Transmission-line resistance of a wrap-around contact

A contact that surrounds a nanosheet collects current through the whole perimeter of the sheet and along the whole contact length. Current therefore flows along the semiconductor and leaves it sideways at the same time. The contact resistance follows from two balances on a thin slice of the sheet.

1. Geometry, conventions and premises

The sheet runs along z. Its contacted part begins at z = 0, the edge facing the channel, and ends at z = L. The symbols are:

A: cross-sectional area of the semiconductor body
P: contacted perimeter of the cross-section
ρ: resistivity of the body (unit Ω cm)
ρ_c: specific interface resistivity (unit Ω cm²)
V(z): potential of the body minus potential of the metal
I(z): current in the body, counted positive toward increasing z

The premises are:

(a) The current is steady, and the body obeys Ohm's law with uniform ρ and A.
(b) The metal is an equipotential.
(c) The interface is ohmic and uniform: the current density from body to metal is V/ρ_c.
(d) The potential in the body is uniform over each cross-section.
(e) The end face at z = L carries no current, so I(L) = 0.

The contact resistance is defined as R = V(0)/I(0). It contains the interface and the semiconductor beneath the contact. It excludes the metal and the part of the sheet at z < 0.

2. Two balances on a slice

Take a slice between z and z + dz. Its resistance along z is ρ dz/A. Because the metal potential is constant, the change of V equals the change of the body potential, and Ohm's law gives

dV/dz = −(ρ/A) I.   (1)

The slice touches the metal over the area P dz. The current leaving through this area is (V/ρ_c) P dz. In the steady state it equals the loss of axial current, I(z) − I(z + dz), so

dI/dz = −(P/ρ_c) V.   (2)

Differentiate (1), with ρ and A constant, and insert (2):

d²V/dz² = −(ρ/A) dI/dz = [ρP/(ρ_c A)] V.

The bracket has the dimension of an inverse length squared. This defines the transfer length L_T:

L_T = √(ρ_c A/(ρP)),   d²V/dz² = V/L_T².   (3)

3. Solution for a contact of finite length

The general solution of (3), written from the far end, is

V(z) = a cosh((L − z)/L_T) + b sinh((L − z)/L_T).

By (1), the condition I(L) = 0 means dV/dz = 0 at z = L. The derivative there is −b/L_T, hence b = 0. Fixing a by the value V(0) gives

V(z) = V(0) cosh((L − z)/L_T) / cosh(L/L_T).   (4)

The current follows from (1) as I = −(A/ρ) dV/dz:

I(z) = [A V(0)/(ρL_T)] sinh((L − z)/L_T) / cosh(L/L_T).   (5)

At z = 0 this becomes

I(0) = [A V(0)/(ρL_T)] tanh(L/L_T).

Dividing V(0) by I(0) gives R = (ρL_T/A) coth(L/L_T). The prefactor is, with (3),

ρL_T/A = √(ρ²/A² · ρ_c A/(ρP)) = √(ρρ_c/(PA)).

The result is therefore

R = √(ρρ_c/(PA)) coth(L/L_T),   L_T = √(ρ_c A/(ρP)).   (6)

4. Short and long contacts

Let λ = L/L_T. For small λ, coth λ = 1/λ + λ/3 up to terms of order λ³. Inserting this in (6) and using L_T² = ρ_c A/(ρP) gives

R ≈ ρ_c/(PL) + (1/3)(ρL/A)   for L ≪ L_T.

The first term is the interface resistance of the full contact area PL. The second is one third of the end-to-end resistance of the body beneath the contact; the factor 1/3 arises because the axial current falls along the contact.

For large λ, coth λ tends to 1, and

R → √(ρρ_c/(PA))   for L ≫ L_T.

Further length then no longer lowers R. At fixed A, ρ and ρ_c, a larger contacted perimeter lowers R as 1/P in the leading term of the short limit and as 1/√P in the long limit.

Replacing coth λ in (6) by its short- and long-contact forms is illustrated by plotting R, in units of √(ρρ_c/(PA)), against λ = L/L_T; in these units the curves hold for any ρ, ρ_c, A and P. The short-contact form stays close to the full result up to about λ = 1 and then turns upward, while the full result keeps falling toward the long-contact limit. At λ = 2 it is only 3.7 percent above that limit.

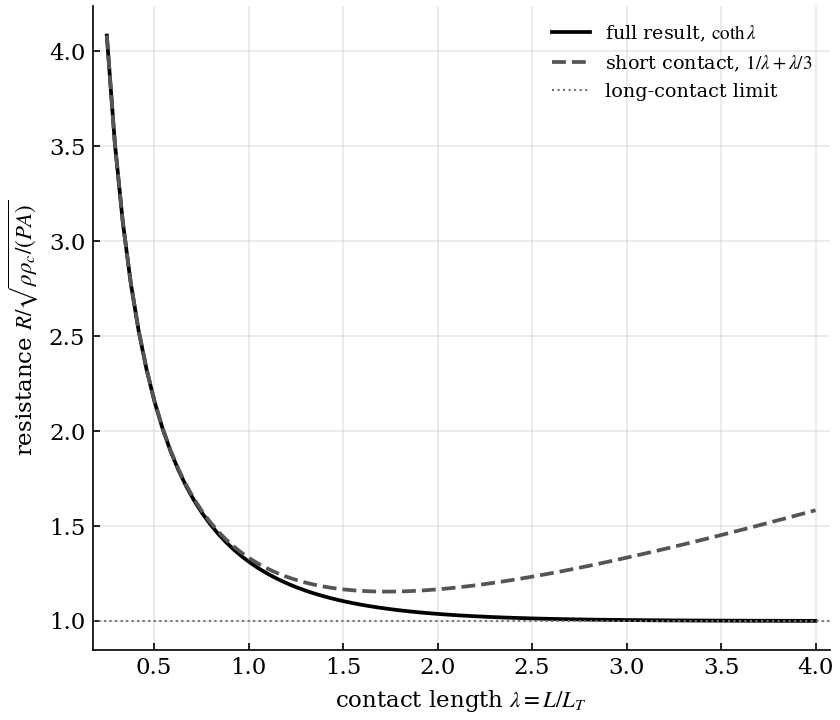

5. Division between body and interface

The dissipated power I(0)²R splits into a part in the body, ∫(ρ/A) I² dz, and a part at the interface, ∫(P/ρ_c) V² dz, both taken from 0 to L. Divide each by I(0)² and substitute u = (L − z)/L_T. With (4), (5) and P L_T/ρ_c = A/(ρL_T),

R_body = (ρL_T/A) ∫ sinh²u du / sinh²λ,
R_int = (ρL_T/A) ∫ cosh²u du / sinh²λ,

where u runs from 0 to λ. The integrals are (sinh λ cosh λ − λ)/2 and (sinh λ cosh λ + λ)/2. Hence

R_body = (1/2)(ρL_T/A)(coth λ − λ/sinh²λ),
R_int = (1/2)(ρL_T/A)(coth λ + λ/sinh²λ).   (7)

Their sum is (6), which confirms the energy balance. Since λ/sinh²λ is positive, the interface part is the larger one at every finite contact length.

6. What premise (d) requires

For a rectangular sheet of width w and thickness t, contacted on all four faces,

A = wt,   P = 2(w + t).

Premise (d) can be tested by dropping it. Let φ(x, y, z) be the body potential measured from the metal, with x and y counted from the sheet axis along the width and the thickness. Steady current and uniform ρ give ∇²φ = 0. At each contacted face, with n the outward normal, the current density −(1/ρ) ∂φ/∂n equals φ/ρ_c.

A decaying solution that is symmetric about the axis is

φ = φ₀ cos(ax) cos(by) exp(−κz),   κ² = a² + b²,

where a and b now denote transverse wavenumbers. The relation for κ follows from ∇²φ = 0. The conditions at x = ±w/2 and y = ±t/2 are

a tan(aw/2) = ρ/ρ_c,   b tan(bt/2) = ρ/ρ_c.   (8)

Choose the roots with aw/2 and bt/2 between 0 and π/2, so that φ keeps one sign over the cross-section. If ρw/(2ρ_c) and ρt/(2ρ_c) are both small compared with 1, these roots are small and each tangent may be replaced by its argument. Then a² ≈ 2ρ/(ρ_c w) and b² ≈ 2ρ/(ρ_c t), so

κ² ≈ (2ρ/ρ_c)(1/w + 1/t) = ρP/(ρ_c A) = 1/L_T².

The decay length 1/κ thus reduces to the transfer length in (3). The same smallness makes both cosines nearly constant over the cross-section, which is the content of premise (d).

7. Numerical illustration: a nanosheet source contacted on all four faces

Consider a model doped silicon nanosheet with w = 20 nm, t = 5 nm and contact length L = 20 nm. The body resistivity is assumed to be ρ = 5 × 10⁻⁴ Ω cm, and the interface resistivity is assumed to be ρ_c = 5 × 10⁻⁹ Ω cm². The results below belong to this model.

Geometry:
A = wt = 100 nm²
P = 2(w + t) = 50 nm

Transfer length and length ratio:
L_T = √(ρ_c A/(ρP)) = 14.1 nm
λ = L/L_T = 1.41

Resistance from (6):
√(ρρ_c/(PA)) = 707 Ω
coth λ = 1.13
R = 796 Ω

By (7), the interface contributes 532 Ω and the body beneath the contact 264 Ω.

Premise (d) is checked with (8). The two small parameters are ρw/(2ρ_c) = 0.100 and ρt/(2ρ_c) = 0.0250. Solving (8) numerically gives a decay length 1/κ = 14.2 nm, which exceeds L_T by 0.66 percent. In this solution the potential at a corner of the cross-section is 0.940 times the potential on the axis.

To see what the wrapping gains, let the metal touch the top face alone and let the other three faces be insulating. The derivation of (6) is unchanged except that P becomes w. The transfer length is then 22.4 nm and the resistance 1570 Ω, which is 1.97 times the wrap-around value. This factor lies between the long-contact ratio √(P/w) = 1.58 and the leading short-contact ratio P/w = 2.50. For the assumed ρ and ρ_c, contacting all four faces thus lowers the source contact resistance from 1570 Ω to 796 Ω at the same contact length.